\section*{Scanned-energy backscattering: period in $k$ and position of the Fourier peak}

\subsection*{Premises and conventions}

I want the modulation of a core-level intensity as the photon energy is scanned, when one atom sits directly behind the emitter. My premises are these.

\begin{enumerate}
\item The emitter is at the origin and one scatterer is at $\mathbf r=r\hat{\mathbf r}$. Both are at rest. The detector lies far away along the unit vector $\hat{\mathbf n}$, and $\theta$ is the angle between $\hat{\mathbf r}$ and $\hat{\mathbf n}$, so $\theta=\pi$ means backscattering.
\item The time factor is $e^{-i\omega t}$, so $e^{ikr}/r$ is an outgoing wave.
\item Between the atoms the electron moves in a constant potential energy $-V_0$, measured from the vacuum level. Its kinetic energy outside the solid is $E$. I leave out inelastic damping.
\item The initial state is an $s$ level, the light is linearly polarised along the real unit vector $\boldsymbol\epsilon$ with $\boldsymbol\epsilon\cdot\hat{\mathbf n}\neq0$, the transition is of dipole type, and the emitter potential is spherical.
\item At the scatterer I replace the incoming spherical wave by a plane wave with the asymptotic amplitude which the spherical wave has at the scatterer's centre. The scatterer answers with the amplitude $f(k,\theta)=|f|\,e^{i\psi(k,\theta)}$.
\item I keep the first order in $|f|/r$.
\end{enumerate}

\subsection*{Wave number inside the solid}

In the region of constant potential the Schr\"odinger equation reads
\begin{equation}
-\frac{\hbar^2}{2m}\nabla^2\phi-V_0\phi=E\phi .
\end{equation}
Inserting $\phi=e^{i\mathbf k\cdot\mathbf x}$ gives $\hbar^2k^2/2m=E+V_0$, hence
\begin{equation}
k=\frac{\sqrt{2m(E+V_0)}}{\hbar}.
\label{eq:k}
\end{equation}
With the energies in eV the prefactor is $\sqrt{2m\cdot 1\,\mathrm{eV}}/\hbar=0.5123$ \AA$^{-1}$. It is this inner $k$ that fixes the phases between the atoms.

For emission along the surface normal the wave vector has no component parallel to the surface. The potential step at the surface therefore does not bend the ray. The direct and the scattered wave leave in the same direction with the same $k$, so they acquire the same transmission factor, which cancels in their ratio.

\subsection*{The direct wave}

The dipole operator acting on the $s$ state produces a source proportional to $\boldsymbol\epsilon\cdot\mathbf x$ times a function of $|\mathbf x|$. This is a pure $l=1$ function. A spherical potential mixes neither $l$ nor its component $m_l$, and its radial equation does not depend on $m_l$. The outgoing wave keeps the angular factor of the source, so along a unit vector $\hat{\mathbf u}$ it is
\begin{equation}
\phi_{\rm out}=A(\hat{\mathbf u})\frac{e^{ikx}}{x},\qquad
A(\hat{\mathbf u})=T(k)\,\boldsymbol\epsilon\cdot\hat{\mathbf u},
\label{eq:A}
\end{equation}
where $x=|\mathbf x|$. The complex factor $T(k)$ holds the radial matrix element and the phase shift of the emitter. It is common to all directions.

\subsection*{The scattered wave}

By premise 5 the wave arriving at the scatterer has amplitude $A(\hat{\mathbf r})e^{ikr}/r$. At a detector position $D\hat{\mathbf n}$ the scattered wave is
\begin{equation}
\phi_{\rm sc}=A(\hat{\mathbf r})\frac{e^{ikr}}{r}\,f(k,\theta)\,
\frac{e^{ik|D\hat{\mathbf n}-\mathbf r|}}{|D\hat{\mathbf n}-\mathbf r|}.
\end{equation}
The distance in the last factor follows from the cosine rule,
\begin{equation}
|D\hat{\mathbf n}-\mathbf r|=\sqrt{D^2-2Dr\cos\theta+r^2}
= D-r\cos\theta+O(r^2/D).
\end{equation}
In the phase I keep $D-r\cos\theta$, because the remainder vanishes as $D\to\infty$. In the denominator $D$ suffices in the same limit. Adding the direct wave gives
\begin{equation}
\phi=\frac{e^{ikD}}{D}A(\hat{\mathbf n})\,(1+q),\qquad
q=\beta\,\frac{|f|}{r}\,e^{i(kL+\psi)},
\label{eq:sum}
\end{equation}
with the path difference and the ratio of emission amplitudes
\begin{equation}
L=r(1-\cos\theta),\qquad
\beta=\frac{A(\hat{\mathbf r})}{A(\hat{\mathbf n})}
=\frac{\boldsymbol\epsilon\cdot\hat{\mathbf r}}{\boldsymbol\epsilon\cdot\hat{\mathbf n}} .
\label{eq:L}
\end{equation}
The factor $T(k)$ has cancelled, so the phase shift of the emitter does not enter the interference. The ratio $\beta$ is real because $\boldsymbol\epsilon$ is real.

\subsection*{The modulation function}

Let $I_0$ be the intensity without the scatterer. I define $\chi=(I-I_0)/I_0$. From Eq.~\eqref{eq:sum},
\begin{equation}
\chi=|1+q|^2-1=2\,\mathrm{Re}\,q+|q|^2 .
\end{equation}
The last term is of second order in $|f|/r$ and drops out by premise 6. This leaves
\begin{equation}
\chi(k)=\frac{2\beta|f(k,\theta)|}{r}\cos\!\left[kr(1-\cos\theta)+\psi(k,\theta)\right].
\label{eq:chi}
\end{equation}
With several scatterers, $q$ becomes a sum over them, and to first order $\chi$ is the sum of such terms.

Now I put the scatterer directly behind the emitter at distance $d$. Then $r=d$, $\theta=\pi$, $\hat{\mathbf r}=-\hat{\mathbf n}$ and $L=2d$. The electron wave travels down to the scatterer and back up. From Eq.~\eqref{eq:L}, $\beta=-1$: the emitted $p$ wave has opposite signs in its two lobes, and the scatterer is lit by the lower one. Therefore
\begin{equation}
\chi(k)=-\frac{2|f(k,\pi)|}{d}\cos\!\left[2kd+\psi(k,\pi)\right].
\label{eq:back}
\end{equation}
The minus sign is a constant phase $\pi$. It exchanges maxima and minima and leaves their spacing as it is.

\subsection*{The period}

I write $\Phi(k)=kL+\psi(k,\theta)$ for the whole phase. Over the scanned range $k_{\min}\le k\le k_{\max}$, with midpoint $k_m$, I now take two further premises: $|f|$ is constant and $\psi$ is linear,
\begin{equation}
\psi(k)=\psi_m+\psi'\,(k-k_m),\qquad \psi'=\frac{d\psi}{dk}.
\end{equation}
Then
\begin{equation}
\Phi(k)=\Phi_m+L^*(k-k_m),\qquad
L^*=r(1-\cos\theta)+\psi',\qquad \Phi_m=k_mL+\psi_m .
\label{eq:Lstar}
\end{equation}
I take $L^*>0$. One oscillation is complete when $\Phi$ has grown by $2\pi$, so
\begin{equation}
\Delta k=\frac{2\pi}{L^*}
\;\;\xrightarrow{\;\theta=\pi\;}\;\;
\Delta k=\frac{2\pi}{2d+\psi'} .
\label{eq:period}
\end{equation}
For a scattering phase that does not depend on $k$ this becomes $\Delta k=\pi/d$. A negative slope $\psi'$ lengthens the period and a positive one shortens it.

The same oscillation is not periodic in energy. If $k_n$ and $k_{n+1}=k_n+\Delta k$ are successive maxima, Eq.~\eqref{eq:k} gives
\begin{equation}
E_{n+1}-E_n=\frac{\hbar^2}{2m}\left(2k_n\Delta k+\Delta k^2\right).
\label{eq:spacing}
\end{equation}
Each spacing exceeds the one before it by $\hbar^2\Delta k^2/m$. This is why I convert the energy scale to $k$ before I transform.

\subsection*{The Fourier transform}

I define the transform over the measured window as
\begin{equation}
X(R)=\int_{k_{\min}}^{k_{\max}}\chi(k)\,e^{-ikR}\,dk,\qquad K=k_{\max}-k_{\min}.
\end{equation}
The variable $R$ conjugate to $k$ is a path difference, not an interatomic distance. I write $\chi=C\cos\Phi$ with the constant $C=2\beta|f|/r$, substitute $k=k_m+p$, and split the cosine into two exponentials:
\begin{equation}
X(R)=\frac{C}{2}e^{-ik_mR}\int_{-K/2}^{K/2}
\left[e^{i\Phi_m}e^{i(L^*-R)p}+e^{-i\Phi_m}e^{-i(L^*+R)p}\right]dp .
\end{equation}
Each integral is elementary, since $\int_{-K/2}^{K/2}e^{iap}dp=K\,S(aK/2)$ with $S(u)=\sin u/u$ and $S(0)=1$. The result is
\begin{equation}
|X(R)|=\frac{|C|K}{2}\left|e^{i\Phi_m}S\!\left(\tfrac{(L^*-R)K}{2}\right)
+e^{-i\Phi_m}S\!\left(\tfrac{(L^*+R)K}{2}\right)\right| .
\label{eq:X}
\end{equation}
The first term has its largest modulus at
\begin{equation}
R=L^*=r(1-\cos\theta)+\frac{d\psi}{dk},
\label{eq:peak}
\end{equation}
which for backscattering is $2d+\psi'$. The second term is its mirror image, centred at $-L^*$, and is present because $\chi$ is real.

\subsection*{Width of the peak}

The first zeros of $S(u)$ lie at $u=\pm\pi$. For the first term in Eq.~\eqref{eq:X} this means
\begin{equation}
|R-L^*|=\frac{2\pi}{K}=\frac{2\pi}{k_{\max}-k_{\min}} .
\label{eq:res}
\end{equation}
I take this distance from the maximum to the first zero as the resolution. Two path differences separated by it have the maximum of one on the first zero of the other. Since $L=2d$ in backscattering, the corresponding resolution in $d$ is $\pi/K$ when $\psi'$ is the same for both.

The full width at half height is a related measure. The equation $S(u)=1/2$ has the root $u=1.895$, so the full width of the first term's modulus is 1.21 times $2\pi/K$.

\subsection*{How far the mirror term can move the peak}

The maximum of the sum in Eq.~\eqref{eq:X} need not coincide with that of its first term. I bound the difference. Let $N=L^*K/2\pi$ be the number of oscillations in the window, with $N\ge1$, and let $M(R)$ be the modulus of the sum without its prefactor. From $|S(u)|\le1/|u|$ I get at $R=L^*$
\begin{equation}
M(L^*)\ge1-\frac{1}{L^*K}.
\end{equation}
For any $R\ge0$, with $u=(R-L^*)K/2$,
\begin{equation}
M(R)\le|S(u)|+\frac{2}{(L^*+R)K}\le|S(u)|+\frac{2}{L^*K}.
\end{equation}
At the highest point on $R\ge0$ the value $M(R)$ is at least $M(L^*)$. Combining the two lines,
\begin{equation}
|S(u)|\ge1-\frac{3}{L^*K}=1-\frac{3}{2\pi N}.
\label{eq:low}
\end{equation}
For $N\ge1$ the right side exceeds $1/\pi$, whereas $|S(u)|\le1/\pi$ for $|u|\ge\pi$. So the highest point has $|u|<\pi$. There the product formula $S(u)=\prod_{j\ge1}(1-u^2/j^2\pi^2)$ has all its factors between 0 and 1, and the first factor alone is an upper bound: $S(u)\le1-u^2/\pi^2$. With Eq.~\eqref{eq:low} this gives $u^2\le3\pi/2N$, or
\begin{equation}
|R_{\rm peak}-L^*|\le\frac{2\pi}{K}\sqrt{\frac{3}{2\pi N}} .
\label{eq:bound}
\end{equation}
The peak therefore approaches $L^*$ as the window grows, and it does so faster than the resolution $2\pi/K$ shrinks.

\subsection*{What a wrong inner potential does}

Suppose I convert energies with $\tilde V_0$ in place of $V_0$. The wave number I then use obeys $\tilde k^2=k^2+2m(\tilde V_0-V_0)/\hbar^2$, so $dk/d\tilde k=\tilde k/k$. The local rate at which the phase runs on my scale is
\begin{equation}
\frac{d\Phi}{d\tilde k}=L^*\,\frac{\tilde k}{k}.
\label{eq:V}
\end{equation}
Too large an inner potential makes the path appear too long. The factor $\tilde k/k$ tends to 1 as $k$ grows, so the error is smaller at the upper end of the scan.

\subsection*{Illustration: C 1s emission from atop CO on Cu(100)}

I treat a model of atop CO on Cu(100): the molecule stands upright with carbon down, a copper atom lies directly below the carbon, and I detect along the surface normal. The oxygen atom lies in the forward direction, $\theta=0$. By Eq.~\eqref{eq:L} its path difference is zero, so its first-order term varies through $|f|$ and $\psi$ of oxygen alone. I follow the term of the copper atom below.

The assumed parameters of the model are a C--Cu distance $d=1.9$ \AA, an inner potential $V_0=10$ eV, a phase slope $\psi'=-0.3$ \AA\ and a phase $\psi_m=1$ rad at the midpoint. The kinetic energy is scanned from 80 to 400 eV.

Equation~\eqref{eq:k} turns the scan into $k_{\min}=4.86$ \AA$^{-1}$ and $k_{\max}=10.4$ \AA$^{-1}$, so $K=5.51$ \AA$^{-1}$. A constant scattering phase would give the period $\pi/d=1.65$ \AA$^{-1}$. With the assumed slope, Eq.~\eqref{eq:period} gives $\Delta k=1.80$ \AA$^{-1}$, and the window holds $N=3.07$ oscillations.

By Eq.~\eqref{eq:back} the maxima lie where $\Phi=(2n+1)\pi$, that is at $k_n=k_m+[(2n+1)\pi-\Phi_m]/L^*$. Three of them fall inside the window:

\begin{center}
\begin{tabular}{ccc}
$n$ & $k_n$ (\AA$^{-1}$) & $E_n$ (eV)\\
\hline
3 & 5.34 & 98.8\\
4 & 7.14 & 184\\
5 & 8.93 & 294
\end{tabular}
\end{center}

The energy spacings are 85.4 eV and 110 eV, which grow as Eq.~\eqref{eq:spacing} requires.

Equation~\eqref{eq:peak} places the Fourier peak at $L^*=3.50$ \AA, with a resolution $2\pi/K=1.14$ \AA. Maximising Eq.~\eqref{eq:X} numerically, mirror term included, I find the peak at 3.45 \AA. It differs from $L^*$ by 0.052 \AA, less than a tenth of the resolution and within the bound of 0.45 \AA\ from Eq.~\eqref{eq:bound}.

The modulus $|X(R)|$, divided by $|C|K/2$, is plotted against $R$ with and without the mirror term, for the scan from 80 to 400 eV with $d=1.9$ \AA, $V_0=10$ eV, $\psi'=-0.3$ \AA\ and $\psi_m=1$ rad. The first term alone peaks at $L^*$, which the negative phase slope puts below the geometrical path difference $2d$. The mirror term moves the maximum slightly further down, by much less than the width of the peak.

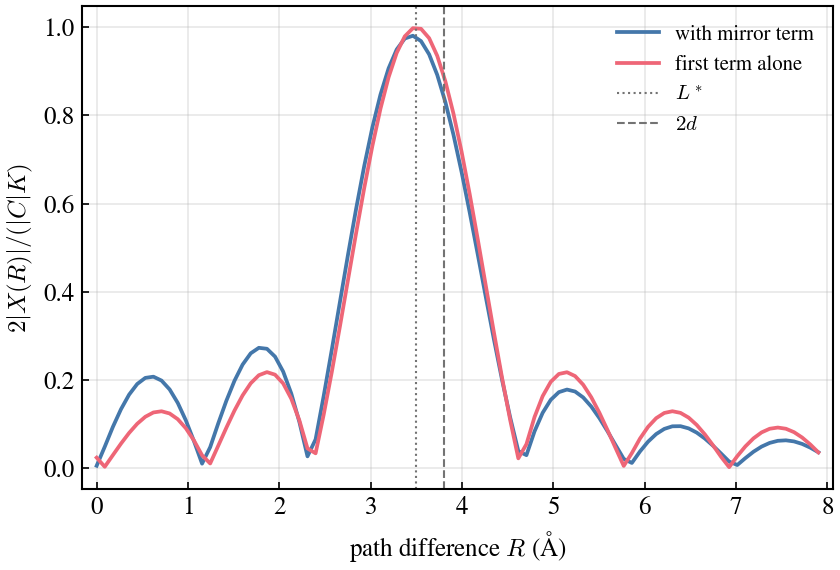

Reading the distance as half the peak position would give 1.72 \AA. Subtracting the slope first, $d=(R_{\rm peak}-\psi')/2$, gives 1.87 \AA, closer to the distance put in. Finally, if I converted the energies with an assumed trial value $\tilde V_0=15$ eV, Eq.~\eqref{eq:V} would stretch the apparent path at the midpoint by the factor 1.011.